\section*{Question: How far does a dust grain shift the resonances of a clamped beam?}

I am modelling a silicon nitride beam, clamped at both ends, with length $L = 20\,\mu\mathrm{m}$, width $w = 2\,\mu\mathrm{m}$ and thickness $t = 200\,\mathrm{nm}$. It vibrates along its thickness direction. A spherical silica dust grain of diameter $d = 300\,\mathrm{nm}$ sticks to its centre. As model parameters I assume Young's modulus $E = 250\,\mathrm{GPa}$ and density $\rho = 3000\,\mathrm{kg/m^3}$ for the beam, and density $\rho_g = 2200\,\mathrm{kg/m^3}$ for the grain.

Treating the beam of mass $m_b$ as a mass on a spring, I get $\Delta f/f = -\Delta m/(2m_b)$ for a grain of mass $\Delta m$. But this contains neither the mode nor the position of the grain. What is the right formula, and by how much do the first three flexural frequencies move?

\section*{Answer}

The added mass has to be weighted by the squared mode amplitude at the place where it sits.

\textbf{Premises.} Take a uniform Euler--Bernoulli beam on $-L/2 \le x \le L/2$, with small deflections, no axial stress and no damping. Its cross-section is $A = wt$ and its second moment of area is $I = wt^3/12$. The grain is a point mass fixed on the beam axis at $x_0$, adding neither stiffness nor rotary inertia. Shifts are loaded minus unloaded values.

\textbf{The general shift.} An unloaded mode $\phi_n$, with angular frequency $\omega_n = 2\pi f_n$, and the corresponding loaded mode $\psi$, with angular frequency $\omega$, obey
\begin{align}
EI\,\phi_n'''' &= \omega_n^2\,\rho A\,\phi_n, \label{free}\\
EI\,\psi'''' &= \omega^2\left[\rho A + \Delta m\,\delta(x-x_0)\right]\psi. \label{loaded}
\end{align}
Both functions and their slopes vanish at the clamps. Multiply \eqref{loaded} by $\phi_n$ and integrate over the length. Four integrations by parts move the derivatives onto $\phi_n$, and the clamping removes every boundary term. With \eqref{free},
\begin{equation}
(\omega_n^2-\omega^2)\int \rho A\,\phi_n\psi\,dx = \omega^2\,\Delta m\,\phi_n(x_0)\,\psi(x_0).
\end{equation}
To first order in $\Delta m$, put $\psi = \phi_n$ on both sides, $\omega = \omega_n$ on the right, and $\omega_n^2-\omega^2 = -2\omega_n\Delta\omega$ on the left. Then
\begin{equation}
\frac{\Delta f_n}{f_n} = -\frac{\Delta m}{2M_n}\,\phi_n(x_0)^2,
\qquad M_n = \int_{-L/2}^{L/2}\rho A\,\phi_n^2\,dx. \label{shift}
\end{equation}
The normalisation of $\phi_n$ cancels. If $x_0$ is a node, $\phi_n$ itself solves \eqref{loaded} with $\omega = \omega_n$, so the shift vanishes for a point mass of any size.

\textbf{The mode shapes.} With $s = 2x/L$, the even and odd solutions of \eqref{free} that vanish at $s = \pm1$ are
\begin{equation}
\phi^{\mathrm{even}} = \frac{\cos as}{\cos a}-\frac{\cosh as}{\cosh a},
\qquad
\phi^{\mathrm{odd}} = \frac{\sin as}{\sin a}-\frac{\sinh as}{\sinh a}.
\end{equation}
Zero slope at the ends requires $\tan a = -\tanh a$ for even modes and $\tan a = \tanh a$ for odd modes. The lowest positive roots are $a_1 = 2.365$ (even), $a_2 = 3.927$ (odd) and $a_3 = 5.498$ (even). Equation \eqref{free} gives the frequencies
\begin{equation}
f_n = \frac{2a_n^2}{\pi L^2}\sqrt{\frac{EI}{\rho A}}. \label{freq}
\end{equation}
For an even mode, direct integration yields
\begin{equation}
M_n = \rho AL\left[1+\frac{\tan^2 a_n-\tanh^2 a_n}{2}-\frac{\tan a_n+\tanh a_n}{2a_n}\right] = m_b,
\end{equation}
where the root condition removes both fractions. With $\mu = \Delta m/m_b$, a grain at the centre therefore shifts an even mode by
\begin{equation}
\frac{\Delta f_n}{f_n} = -\frac{\mu}{2}\,\phi_n(0)^2,
\qquad \phi_n(0) = \frac{1}{\cos a_n}-\frac{1}{\cosh a_n}. \label{centre}
\end{equation}
Odd modes have a node at the centre and keep their frequencies.

The relative shift $\Delta f_n/f_n$ from \eqref{shift} is plotted for the first three modes with your mass ratio $\mu = 0.00130$, as the grain moves from the centre to the clamp at $x_0 = 10\,\mu\mathrm{m}$; the other half of the beam is the mirror image. Each shift vanishes at the nodes of its mode and at the clamp, while at the antinodes the drop exceeds your spring estimate $-\mu/2$, the horizontal line. At the centre the second mode is unaffected, and the first and third shift by $2.52$ and $1.98$ times that estimate.

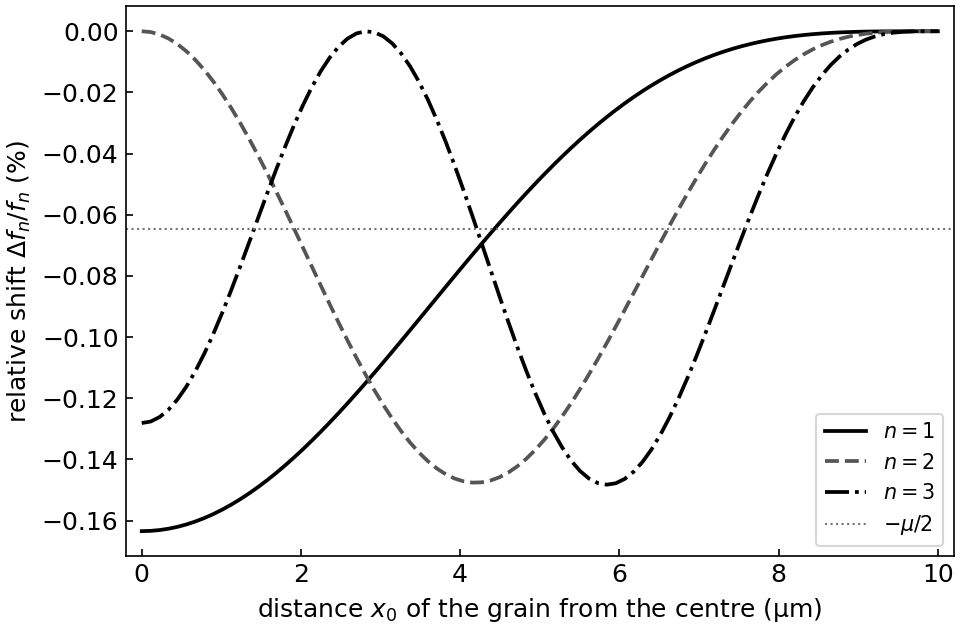

\textbf{Numbers for your model.} The masses and the bending constant are
\begin{align*}
m_b &= \rho wtL = 2.40 \times 10^{-14}\,\mathrm{kg},\\
\Delta m &= \pi\rho_g d^3/6 = 3.11 \times 10^{-17}\,\mathrm{kg},\\
\sqrt{EI/(\rho A)} &= t\sqrt{E/(12\rho)} = 5.27 \times 10^{-4}\,\mathrm{m^2/s},
\end{align*}
so $\mu = 0.00130$. For the fundamental, \eqref{freq} and \eqref{centre} give $f_1 = 4.69\,\mathrm{MHz}$ and
\begin{equation}
\Delta f_1 = -\frac{3.11 \times 10^{-17}\,\mathrm{kg}}{2\times 2.40 \times 10^{-14}\,\mathrm{kg}}\times 2.52\times 4.69\,\mathrm{MHz} = -7.67\,\mathrm{kHz}.
\end{equation}
The results for the three modes are:

\begin{center}
\begin{tabular}{cccc}
$n$ & $f_n$ (MHz) & $\phi_n(0)^2$ & $\Delta f_n$ (kHz)\\
\hline
1 & $4.69$ & $2.52$ & $-7.67$\\
2 & $12.9$ & $0$ & $0$\\
3 & $25.4$ & $1.98$ & $-32.5$
\end{tabular}
\end{center}

Your estimate for the fundamental is too small in magnitude by the factor $2.52$. The spring formula agrees with \eqref{shift} once $m_b$ is replaced by the effective mass at the grain, $M_1/\phi_1(0)^2 = 0.396\,m_b$.

\textbf{The error of first order.} For $x_0 = 0$, equation \eqref{loaded} can be solved without expanding in $\mu$. Let $b$ replace $a_n$ in \eqref{freq} for the loaded frequency. An even solution with continuous slope and curvature is
\begin{equation}
\psi = B\cos bs + C\cosh bs + D\left(\sinh b|s|-\sin b|s|\right).
\end{equation}
Integrating \eqref{loaded} across the grain shows that $d^3\psi/ds^3$ jumps by $2\mu b^4\psi(0)$, so $2D = \mu b\,(B+C)$. Together with $\psi = d\psi/ds = 0$ at $s = 1$, this makes three homogeneous equations for $B$, $C$ and $D$. Their determinant vanishes when
\begin{equation}
\sin b\cosh b+\cos b\sinh b = \mu b\,(1-\cos b\cosh b).
\end{equation}
The lowest positive root is $b_1 = 2.363092$, against $a_1 = 2.365020$ without the grain. The shift is then $f_1(b_1^2/a_1^2-1) = -7.650\,\mathrm{kHz}$, compared with $-7.668\,\mathrm{kHz}$ from \eqref{centre}. Within this model, the first-order formula overestimates the drop of the fundamental by $0.23\,\%$.